# Thickness distribution from a SiF4 trace: comments on "well-mixed"

**The result.** Atomic fluorine enters a chamber at rate $G$ (atoms per time) and removes amorphous silicon by $\mathrm{Si}+4\,\mathrm{F}\to\mathrm{SiF_4}$. With $P(t)$ the formation rate of SiF4 in molecules per time and $\nu=4$,

$$A=\frac{L}{k}\,\frac{\nu P}{G-\nu P},\qquad h=\frac{k}{\nu N L}\int_0^t (G-\nu P)\,dt'.$$

Here $A$ is the area still covered and $h$ the initial thickness that is just clearing. $N$ is the number of Si atoms per volume of film. The velocity $k$ is defined by the consumption $kn$ of F atoms per area and time at fluorine density $n$. The coefficient $L$, a volume per time, collects pumping and recombination, so that these remove $Ln$ atoms per time.

The premises are constant $G$, $L$ and $k$, a fluorine inventory in steady balance at each instant, SiF4 as the sole product, patches of film that keep their area while they thin, and one density $n$ throughout the chamber. The last premise is the one examined below. The others stay in force.

**On "the area still covered".** The steady balance is $G=Ln+\nu P$, and the film consumes $\nu P=knA$. The first relation gives $n=(G-\nu P)/L$. Inserting this in the second gives the formula for $A$.

**On "the thickness just clearing".** Each removed Si atom takes $\nu$ fluorine atoms, so a covered patch thins at the rate $kn/(\nu N)$. Integrating over time, with $n=(G-\nu P)/L$, gives $h$. A patch of initial thickness $x$ is covered as long as $h<x$. The plot of $A$ against $h$ therefore shows the area whose initial thickness exceeds $h$. The cumulative distribution, counted from thin to thick, is $1-A(h)/A(0)$.

**On "well-mixed".** The premise enters twice. In $\nu P=knA$ it lets one density multiply the whole covered area. In the integral for $h$ it lets one depth describe every patch. A corner that receives less fluorine breaks both steps: its film consumes less per area, and it thins more slowly than the open walls.

## Dropping the premise

**A corner behind a diffusion path.** Let the open chamber have density $n$ and the corners a common, lower density $m$. Fluorine reaches each corner by diffusion along a passage of cross-section $S$ and length $\ell$, without loss on the way. Fick's law with diffusion coefficient $D$ then gives a supply $DS(n-m)/\ell$ per corner. For four equal corners the total supply is $g(n-m)$ with $g=4DS/\ell$. Pumping and recombination act on the open chamber.

Let $C(x)$ be the total corner area with initial thickness above $x$, and $M(x)$ the same for the open walls. When the corners have lost a depth $z$, their balance reads

$$g(n-m)=k\,m\,C(z)\quad\Rightarrow\quad \frac{m}{n}=\frac{1}{1+\kappa C(z)},\qquad \kappa=\frac{k}{g}.$$

**What the plotted area becomes.** The balance $G=Ln+\nu P$ survives, because fluorine that enters a corner ends in SiF4. Hence $n=(G-\nu P)/L$ is still the open-chamber density, and $h$ is still the depth lost by the open walls. The total consumption, however, is $\nu P=k\,[\,nM(h)+mC(z)\,]$. The formula for $A$ divides this by $kn$ and returns

$$A=M(h)+a,\qquad a=\frac{C(z)}{1+\kappa C(z)}.$$

The corner share $a$ is smaller than the covered corner area $C$.

**What the plotted thickness becomes.** Depths grow in proportion to the local densities, so $dz/dh=m/n$, or $dh=[1+\kappa C(z)]\,dz$. Integration from the start of the clean gives

$$h=z+\kappa W(z),\qquad W(z)=\int_0^z C(x)\,dx .$$

$W(z)$ is the film volume already removed from the corners. A corner patch that clears at true thickness $z$ is thus plotted too far to the right, by $\kappa$ times that volume.

**The first correction at a fixed abscissa.** Area and thickness are shifted together, so the two effects have to be combined before the plotted curve can be compared with the true one. Let $U(h)$ be the area under the corner share of the plot up to $h$. Since

$$a\,dh=\frac{C}{1+\kappa C}\,(1+\kappa C)\,dz=C\,dz,$$

one has $U(h)=W(z)$. With $z=h-\kappa U$ this becomes $U(h)=W(h-\kappa U(h))$. To first order in $\kappa$, and with $W'=C$,

$$U(h)\simeq W(h)-\kappa W(h)C(h).$$

Differentiation, where $C$ is differentiable, gives the correction:

$$a(h)\simeq C(h)-\kappa\left[C(h)^2+W(h)\,C'(h)\right].$$

The term $-\kappa C^2$ is the weaker consumption in the corner, and it lowers the curve. The term $-\kappa WC'$ is the lag in depth. Because $C'\le 0$, it raises the curve. The first prevails at the start, where $W=0$. The second prevails at the thick end if $C$ falls to zero there with a finite slope.

**Why a mass balance does not reveal the error.** Multiplying the formula for $A$ by the differential of the formula for $h$ gives

$$A\,dh=\frac{P\,dt}{N}.$$

The area under the full plot is the number of removed Si atoms divided by $N$, whatever the mixing. The correction redistributes area along the thickness axis and leaves the deposit's volume unchanged.

## Size in a panel chamber

**The model chamber.** The open walls carry 5 m² of amorphous Si with uniform thickness $h_o=$ 1000 nm. The corners carry $C_0=$ 0.4 m², with thicknesses spread evenly in area between $h_o$ and $H=$ 3000 nm. The fluorine feed is 5 × 10²¹ atoms per second. The following parameters are assumed: $k=$ 0.2 m/s, $L=$ 1 m³/s, $N=$ 5 × 10²² cm⁻³, $D=$ 0.08 m²/s, $S=$ 0.1 m² and $\ell=$ 0.1 m. The numbers below are results of this model.

The passages give $g=$ 0.320 m³/s and $\kappa=$ 0.625 m⁻². The dimensionless measure of poor mixing is

$$\kappa C_0=\frac{kC_0}{g},$$

the ratio of the corner film's demand coefficient to the supply coefficient. Here it is 0.250.

**Corner area.** The open film clears at $h=h_o$, and the plotted area drops by the open-wall area. The corner share has no jump there, because $C$ is continuous. What remains is $C_0/(1+\kappa C_0)=$ 0.320 m², against a true corner area of 0.4 m². The recipe misses 20 % of it. The first-order formula, evaluated at the start of the clean where $W=0$, gives a deficit of 25 %.

**Greatest thickness.** The total corner volume is $W(H)=C_0(h_o+H)/2=$ 0.800 cm³. The plot therefore ends at

$$h_{\rm end}=H+\kappa W(H),$$

which is 3500 nm. The thickest deposit is overstated by 500 nm, or 16.7 %. This shift is linear in $\kappa$ without any expansion.

**The tail of the trace.** For $h_o\le z\le H$ the thickness distribution and the removed volume are

$$C(z)=C_0\frac{H-z}{H-h_o},\qquad W(z)=C_0\left[z-\frac{(z-h_o)^2}{2(H-h_o)}\right].$$

After the open walls have cleared, $A=a$. Solving the formula for $A$ for the signal gives $\nu P=Gka/(L+ka)$. The table follows the corner deposit through the tail.

| True thickness clearing $z$ (nm) | True area left $C$ (m²) | Plotted thickness $h$ (nm) | Plotted area $A$ (m²) | SiF4 formation $P$ (1/s) |
|---|---|---|---|---|
| 1000 | 0.4 | 1250 | 0.320 | 7.52 × 10¹⁹ |
| 2000 | 0.200 | 2440 | 0.178 | 4.29 × 10¹⁹ |
| 2500 | 0.100 | 2980 | 0.0941 | 2.31 × 10¹⁹ |
| 3000 | 0 | 3500 | 0 | 0 |

**A deposit that does not exist.** At the abscissa $h=H$ the true curve has reached zero. There $C=0$, and the slope just below $H$ is $C'=-C_0/(H-h_o)$. The first correction is then

$$a(H)\simeq\frac{\kappa W(H)\,C_0}{H-h_o},$$

which amounts to 0.100 m². Solving $H=z+\kappa W(z)$ for $z$ without the expansion gives a plotted area of 0.0915 m². The recipe thus reports this much area with deposits thicker than $H$, although the model chamber contains none.

How does the corner deposit reported by the recipe differ from the true one over the whole range of thickness? The figure shows the corner share $a(h)$ without the open-wall step, together with the true area $C(h)$, for $C_0=$ 0.4 m², $h_o=$ 1000 nm, $H=$ 3000 nm and $\kappa=$ 0.625 m⁻². The recipe's curve starts below the true one, crosses it and reaches zero only at 3500 nm, while the areas under the two curves are equal.

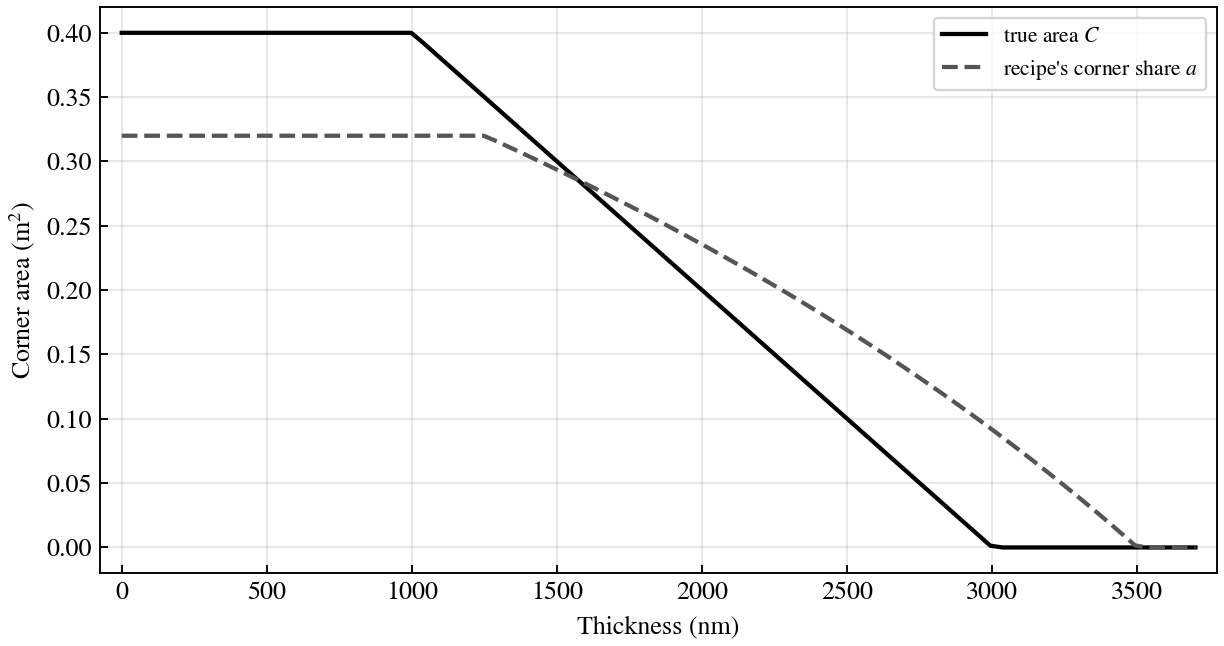

**Endpoint time.** In the plotted variables the open-chamber density is $n=G/(L+kA)$. Since $dh=kn\,dt/(\nu N)$, the clean ends at

$$t_{\rm end}=\frac{\nu N}{G}\left[\frac{L\,h_{\rm end}}{k}+V_{\rm film}\right],$$

where $V_{\rm film}$ is the total film volume. With perfect mixing, $h_{\rm end}$ is replaced by $H$. The difference is

$$\Delta t=\frac{\nu N L\,W(H)}{g\,G}.$$

The velocity $k$ has cancelled. At fixed $g$, $L$ and $G$, a faster surface reaction does not shorten this part of the clean. In the model chamber $t_{\rm end}=$ 932 s, of which 100 s is the delay from corner transport.

## Undoing the correction

**From the plot back to the deposit.** Subtract the open-wall step from $A$ to obtain $a(h)$, and accumulate its area $U(h)$. The relations above invert to

$$C=\frac{a}{1-\kappa a},\qquad z=h-\kappa U(h).$$

For the greatest thickness, the corner volume and $\kappa$ suffice: $H=h_{\rm end}-\kappa U(h_{\rm end})$.

**Why $\kappa$ has to come from elsewhere.** Take a measured, non-increasing $a(h)$ and any $\kappa\ge 0$ with $\kappa a(0)<1$. Then $dz/dh=1-\kappa a>0$, so $z$ grows with $h$. Also $C$ is an increasing function of $a$, so $C$ does not increase with $z$. The pair $(z,C)$ is a possible thickness distribution, and it reproduces the same trace. One SiF4 trace is therefore compatible with a thin, wide corner deposit behind a slow passage and with a thicker, narrower one in a well-mixed chamber. An independent value of $g$, here from $D$, $S$ and $\ell$, decides between them.